# When does a stuck cantilever peel itself free?

A beam clamped at one end hangs above a flat layer. During drying, the liquid has pulled its outer part down onto the layer. The liquid is now gone, and adhesion alone holds the beam down while bending stiffness pulls it up. The seven problems below turn this contest into one number. At each **Predict** line, stop and commit to an answer before reading on.

**Conventions and premises.**

- The beam has length $L$, thickness $t$, width $b$ and Young's modulus $E$ along its length. Its second moment of area is $I=bt^3/12$.
- The gap is $g$. The coordinate $x$ runs from the clamp, and the deflection $v(x)$ is positive toward the layer.
- The beam is slender, its slopes are small, its stress is uniaxial along $x$, and it carries no net axial force. It is straight when unloaded.
- The layer is rigid and flat. Separating a unit area of contact costs the energy $G$, and closing it returns the same $G$. Contact along a line has no area and contributes no adhesion energy.
- Contact is lost or gained by slow motion of the contact front, the line where the free span meets the stuck part. The front moves in the direction that lowers the total energy.

## Problem 1. The shape of the free span

The beam is free from $x=0$ to $x=s$ and lies flat on the layer from $x=s$ to $x=L$. Find $v(x)$ on the free span.

**Predict.** How many conditions fix the shape, and what is the slope at $x=s$?

**Solution.** The clamp gives $v(0)=0$ and $v'(0)=0$. The stuck part has $v=g$ and zero slope. A kink at the front would cost infinite bending energy, so the slope is continuous there. Hence $v(s)=g$ and $v'(s)=0$, which makes four conditions.

No load acts on the free span, so $EI\,v''''=0$ and $v$ is a cubic. The clamp conditions leave $v=a_2x^2+a_3x^3$. Zero slope at $s$ requires $a_3=-2a_2/(3s)$. The height condition then reads $a_2s^2/3=g$, so $a_2=3g/s^2$ and $a_3=-2g/s^3$:

$$v(x)=g\left(\frac{3x^2}{s^2}-\frac{2x^3}{s^3}\right).$$

The slope is $v'=(6g/s^2)\,x(1-x/s)$. It peaks at midspan with the value $3g/(2s)$, which is the quantity that must be small.

## Problem 2. The energy stored in bending

Find the elastic energy $U(s)$ of this shape.

**Predict.** If the same gap is bridged by a span half as long, does the energy grow by a factor of 2, 4 or 8?

**Solution.** The curvature is

$$v''=\frac{6g}{s^2}\left(1-\frac{2x}{s}\right).$$

It changes sign at midspan, which gives the beam its S shape. The average of $(1-2x/s)^2$ over the span is $1/3$, so

$$U=\frac{EI}{2}\int_0^s (v'')^2\,dx=\frac{EI}{2}\,\frac{36g^2}{s^4}\,\frac{s}{3}=\frac{6EIg^2}{s^3}=\frac{Ebt^3g^2}{2s^3}.$$

Halving the span multiplies the energy by 8.

This is the lowest energy for the given end conditions. Add a change $\eta(x)$ that vanishes with its slope at both ends. Two integrations by parts turn the cross term $\int v''\eta''\,dx$ into $\int v''''\eta\,dx=0$. What remains is the positive term $(EI/2)\int(\eta'')^2dx$, so every such nonzero change raises the energy.

## Problem 3. Where the contact front comes to rest

Add the adhesion energy and find the equilibrium free length $s_*$, assuming for now that the beam is long enough to contain it.

**Predict.** Moving the front outward relaxes the beam but opens contact. Which of these two effects wins at small $s$?

**Solution.** Take the straight, fully separated beam as the zero of energy. The stuck area is $b(L-s)$, so

$$\Pi(s)=\frac{Ebt^3g^2}{2s^3}-Gb(L-s).$$

Its derivative is

$$\frac{d\Pi}{ds}=-\frac{3Ebt^3g^2}{2s^4}+Gb.$$

At small $s$ the first term dominates and the front moves outward. At large $s$ the second term dominates and the front moves inward. The two cancel at

$$s_*^4=\frac{3Et^3g^2}{2G}.$$

The second derivative, $6Ebt^3g^2/s^5$, is positive. The equilibrium is therefore a minimum, and the front returns to it after a small shift. The width has cancelled.

**A second route.** The curvature at the front has magnitude $\kappa=6g/s^2$. The bending energy per unit length just inside the front is

$$\frac{EI\kappa^2}{2}=\frac{18EIg^2}{s^4}=\frac{3Ebt^3g^2}{2s^4}.$$

This equals $-dU/ds$. Equilibrium thus means that the bending energy per length at the front equals the adhesion energy per length, $Gb$.

## Problem 4. The peel number

The front cannot rest beyond the end of the beam. Express this limit as a dimensionless number, and decide what happens when the front reaches the tip.

**Predict.** With the tip still touching along a line, can the beam remain down?

**Solution.** Compare $s_*$ with $L$ through

$$N=\left(\frac{s_*}{L}\right)^4=\frac{3Et^3g^2}{2GL^4}.$$

With $\sigma=s/L$, the total energy becomes

$$\frac{\Pi}{GbL}=\frac{N}{3\sigma^3}+\sigma-1,\qquad \frac{d}{d\sigma}\left(\frac{\Pi}{GbL}\right)=1-\frac{N}{\sigma^4}.$$

If $N<1$, the minimum lies at $\sigma=N^{1/4}<1$, and a flat stuck part survives. If $N>1$, the derivative is negative for every $\sigma\le 1$. The front then runs to the tip from any starting position.

At the tip the flat part has vanished, and with it the moment that kept the end level. The end can now rotate, so its curvature is zero. For a tip deflection $g$, the shape and energy become

$$v=\frac{g(3Lx^2-x^3)}{2L^3},\qquad U_{\rm tip}=\frac{3EIg^2}{2L^3}=\frac{Ebt^3g^2}{8L^3}.$$

This is one quarter of the S-shape energy at $s=L$. Holding the tip down takes a force $dU_{\rm tip}/dg=3EIg/L^3$ directed toward the layer. A line contact without adhesion energy cannot supply that pull, so the tip lifts and the beam straightens.

The result is the peel criterion: **a flat-stuck cantilever peels off when $N>1$**. At $N=1$ the equilibrium front sits at the tip and the contact area is zero.

## Problem 5. Stuck, but at what energy?

For $N<1$ the front has a resting place. Does the stuck beam then have less energy than the free one?

**Predict.** Is the point of equal energy at $N=1$, or at a smaller value?

**Solution.** At equilibrium, $N/\sigma^3=\sigma$, so the elastic term equals $\sigma/3$. With $\sigma=N^{1/4}$,

$$\frac{\Pi(s_*)}{GbL}=\frac{4}{3}N^{1/4}-1.$$

This vanishes at $N=(3/4)^4$, which is 0.316. Three ranges follow:

- For $N<(3/4)^4$, the stuck beam has less energy than the free beam.
- For $(3/4)^4<N<1$, the stuck beam has more energy than the free beam, yet it is stable against small shifts of the front.
- For $N>1$, no resting place for the front exists, and the beam peels off.

In the middle range the outcome depends on history: a beam that was never pulled down stays free, while one that was brought into flat contact stays stuck.

## Problem 6. Which modulus belongs to a gold beam?

Consider single-crystal gold beams above a silicon dioxide layer. One set has its length along $[100]$, the other along $[111]$. Find $E$ for each from the cubic elastic constants. The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa.

**Predict.** A pull along $[100]$ produces no shear in the cube axes. Which elastic constant must then be absent from its modulus?

**Solution.** For a pull along $[100]$, let the axial strain be $\varepsilon_1$ and the two equal transverse strains be $\varepsilon_2$. The side faces carry no stress, so

$$0=C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2.$$

Insert $\varepsilon_2$ into the axial stress $C_{11}\varepsilon_1+2C_{12}\varepsilon_2$ and divide by $\varepsilon_1$:

$$E_{100}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The constant $C_{44}$ is absent.

For a pull $\tau$ along $[111]$, every component of the stress tensor in the cube axes equals $\tau/3$. Each normal strain is $\tau/[3(C_{11}+2C_{12})]$, and each tensor shear strain is $\tau/(6C_{44})$. The strain along $[111]$ is one normal strain plus twice one shear strain, hence

$$\frac{1}{E_{111}}=\frac13\left(\frac{1}{C_{11}+2C_{12}}+\frac{1}{C_{44}}\right).$$

The numbers are $E_{100}=$ 43.0 GPa and $E_{111}=$ 117 GPa. Since $N$ is proportional to $E$, turning the beam from $[100]$ to $[111]$ multiplies its peel number by 2.71.

## Problem 7. Gold beams above silicon dioxide

The beams are 1 µm thick and hang 1 µm above the oxide. Their lengths are 25, 40 and 60 µm. The adhesion energy between gold and oxide is an assumed 0.05 J/m², so the results below belong to this model. Which beams peel off? What thickness would free the longest $[100]$ beam?

**Predict.** Can crystal direction alone decide the fate of one of these beams?

**Solution.** First find the equilibrium free lengths from Problem 3:

- along $[100]$: $s_*=$ 33.7 µm;
- along $[111]$: $s_*=$ 43.2 µm.

A beam shorter than its $s_*$ peels off. The peel numbers express the same comparison:

| Length (µm) | $N$, $[100]$ | State, $[100]$ | $N$, $[111]$ | State, $[111]$ |
|---|---|---|---|---|
| 25 | 3.30 | peels off | 8.95 | peels off |
| 40 | 0.504 | stuck, energy above free beam | 1.37 | peels off |
| 60 | 0.0995 | stuck, energy below free beam | 0.270 | stuck, energy below free beam |

The middle row answers the prediction: at equal dimensions and equal adhesion, the $[100]$ beam stays down and the $[111]$ beam releases itself.

The plot below shows the peel number against beam length for both directions, with thickness 1 µm, gap 1 µm and adhesion energy 0.05 J/m² held fixed. Each curve falls with length and crosses the peel limit $N=1$ at its own $s_*$. The middle length, 40 µm, lies between the two crossings, so there the $[111]$ curve is above the limit and the $[100]$ curve below it.

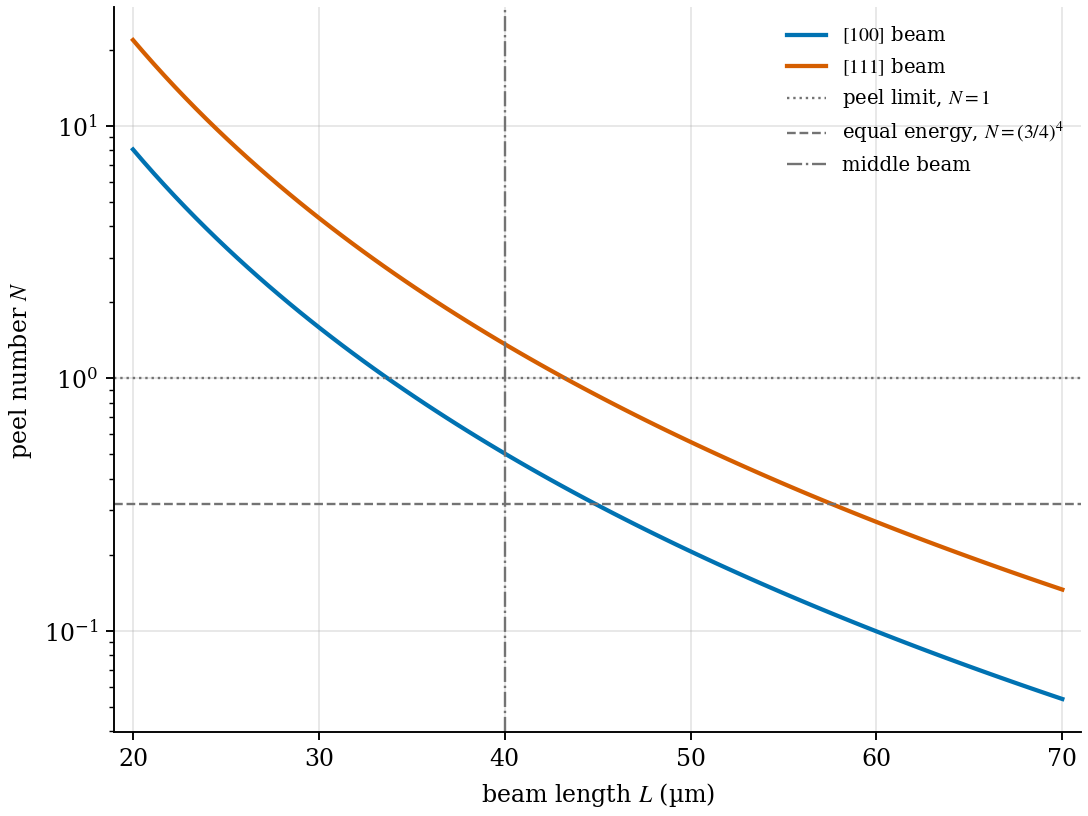

The stuck $[100]$ beams keep flat contact over the length $L-s_*$. This is 6.30 µm for the middle beam and 26.3 µm for the longest.

Now check the small-slope premise. The peak slope $3g/(2s)$ falls as $s$ grows. At $s=$ 25 µm, the tip position of the shortest beam, it is 0.0600. Both equilibrium lengths are longer than this, so their peak slopes are smaller.

**Predict.** The longest $[100]$ beam must gain a factor $1/N$ in peel number. By what power of that factor must its thickness grow?

Since $N\propto t^3$ at fixed $E$, $g$, $G$ and $L$, the power is $1/3$. Setting $N=1$ gives the threshold thickness

$$t_{\min}=\left(\frac{2GL^4}{3Eg^2}\right)^{1/3}.$$

For the longest $[100]$ beam this is 2.16 µm. A thicker beam has $N>1$ and peels off under the same premises.